Parr's integral Hellmann–Feynman theorem: the torsional barrier of a model disilane

Problem

Model H₃Si–SiH₃, a rotor of the ethane type, as follows. All parameters are assumed, and the results belong to the model.

Two triples of clamped protons lie on coaxial circles of radius b = 1.4 Å, in planes L = 3.3 Å apart, at azimuths 2πj/3 and θ + 2πj/3 (j = 0, 1, 2). Two mutually non-interacting electrons in their singlet ground state move on a ring of the same radius, midway between the planes. Their potential energy is the Coulomb attraction of the protons, with its Fourier series in the ring azimuth φ cut after the third harmonic. The rest of the molecule adds an energy independent of θ and φ.

Conformer A is staggered (θ = π/3), conformer B is eclipsed (θ = 0), and the barrier is defined as ΔE = E_B − E_A. Use k = e²/(4πε₀) = 14.400 eV Å and ħ²/(2mₑ) = 3.810 eV Å².

(a) Express ΔE through a one-electron transition density.
(b) Calculate the barrier.
(c) Find what the ordinary densities of A and B give instead.

Solution

(a) The formula

Which way each Hamiltonian acts. Let H_A and H_B be self-adjoint on a common domain, with normalised eigenstates Ψ_A and Ψ_B. Letting H_B act to the left and H_A to the right gives

⟨Ψ_B|H_B|Ψ_A⟩ = E_B S,  ⟨Ψ_B|H_A|Ψ_A⟩ = E_A S,  S = ⟨Ψ_B|Ψ_A⟩.

Subtract, and write ΔH = H_B − H_A. For S ≠ 0,

ΔE = ⟨Ψ_B|ΔH|Ψ_A⟩/S.  (1)

No step required ΔH to be small. For S = 0 the subtraction gives ⟨Ψ_B|ΔH|Ψ_A⟩ = 0 and leaves ΔE undetermined.

Where the electron repulsion goes. For N non-relativistic electrons and clamped nuclei, H = T + V_ee + Σᵢ u(rᵢ) + W. Here T is the electronic kinetic energy, V_ee the electron repulsion, u the potential energy of one electron in the nuclear field, and W the nuclear repulsion. With the same N in A and B, the operators T and V_ee cancel:

ΔH = ΔW + Σᵢ Δu(rᵢ).

Why one electron's coordinates suffice. Both states are antisymmetric, so the N terms contribute equally to (1). With x = (r, σ) for position and spin, define the transition density

ρ(r) = (N/S) ∫ Ψ_B*(x, x₂, …, x_N) Ψ_A(x, x₂, …, x_N) dσ dx₂ … dx_N,

which integrates to N. Since ΔW is a number, (1) becomes

ΔE = ΔW + ∫ ρ Δu dr.  (2)

This holds with or without V_ee, which enters through the states that form ρ.

(b) The numbers

The nuclear term. Two points at radius b, with axial separation z and azimuth difference φ, are a distance d(z, φ) = √(z² + 4b² sin²(φ/2)) apart. Distances within a triple do not change. Each proton sees the other triple at 0 and ±2π/3 in B, and at ±π/3 and π in A, so

ΔW = 3k[1/L + 2/√(L² + 3b²) − 2/√(L² + b²) − 1/√(L² + 4b²)]
= 43.20 eV Å × 0.002425 Å⁻¹ = 104.8 meV.

Why the third harmonic appears. Summing over a triple cancels the harmonics whose order is not a multiple of 3 and triples the others. Dropping the θ-independent constant leaves

u = −v[cos 3φ + cos 3(φ − θ)],
v = (3k/π) ∫ cos 3φ dφ/d(L/2, φ) = 0.4030 eV,

with the integral taken numerically from 0 to 2π. Hence u_A = 0 and Δu = u_B = −2v cos 3φ.

The states that (2) needs. Both electrons occupy the lowest orbital of −(ħ²/(2mₑb²)) d²/dφ² + u. In A this is χ_A = 1/√(2π), with energy zero. In B it is nodeless and non-degenerate, hence even and of period 2π/3:

χ_B = s[1 + 2Σₙ cₙ cos 3nφ]/√(2π),  s = (1 + 2Σₙ cₙ²)^(−1/2),

with sums over n ≥ 1. Put c₀ = 1 and K = 9ħ²/(2mₑb²) = 17.49 eV. Matching harmonics in the Schrödinger equation with orbital energy ε gives

ε = −2vc₁,  (n²K − ε)cₙ = v(cₙ₋₁ + cₙ₊₁) for n ≥ 1.

Set cₙ = 0 for n > 3 and eliminate ε, c₂ and c₃. With q = v/K = 0.02303,

c₁ = q/(1 + 2qc₁ − q²/(4 + 2qc₁ − q²/(9 + 2qc₁))).

The positive root is c₁ = 0.02301, and the recurrence gives c₂ = 1.32 × 10⁻⁴ and c₃ = 3.39 × 10⁻⁷.

What the denominator does. The two-electron overlap is S = s² = 0.99894, so (2) applies. Integrating over the second electron supplies one factor s, and χ_B supplies the other. Both cancel against S, leaving, per radian,

ρ(φ) = 2χ_Bχ_A/s = [1 + 2Σₙ cₙ cos 3nφ]/π.

Orthogonality of the cosines selects n = 1:

∫ ρ Δu dφ = −4vc₁ = -37.1 meV.

The barrier of the model is therefore

ΔE = 104.8 meV − 37.1 meV = 67.7 meV,

or 6.53 kJ/mol. The staggered form lies lower, because the proton repulsion outweighs the electronic gain on eclipsing.

A check by subtraction. Diagonalising the orbital Hamiltonian of B in the plane waves exp(imφ), |m| ≤ 12, gives 2ε = -37.1 meV for the lowest level, equal to the integral above. An error δ in c₁ would shift that integral by −4vδ, so (2) is not stationary against errors in the states.

(c) Ordinary densities

Why neither can replace ρ. The variational principle gives ⟨Ψ_A|H_B|Ψ_A⟩ ≥ E_B and ⟨Ψ_B|H_A|Ψ_B⟩ ≥ E_A for ground states, so

⟨Ψ_B|ΔH|Ψ_B⟩ ≤ ΔE ≤ ⟨Ψ_A|ΔH|Ψ_A⟩.

The uniform density of A gives no electronic term. The density 2χ_B² gives

−8vs²(c₁ + c₁c₂ + c₂c₃) = -74.1 meV,

about twice the transition-density value. Adding ΔW to each, the ordinary densities bound the barrier between 30.6 meV and 104.8 meV, whereas the transition density fixes it at 67.7 meV.

The plot below shows the barrier from (2) and the two ordinary-density bounds as the separation L is varied at fixed b = 1.4 Å. The barrier lies almost midway between the bounds, which move apart as the planes approach. At the smallest separations shown the density of B even gives the wrong sign, although the staggered form still lies lower.

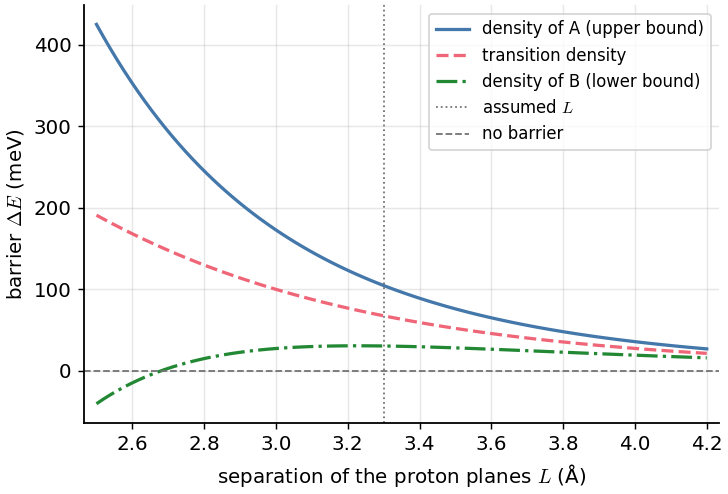

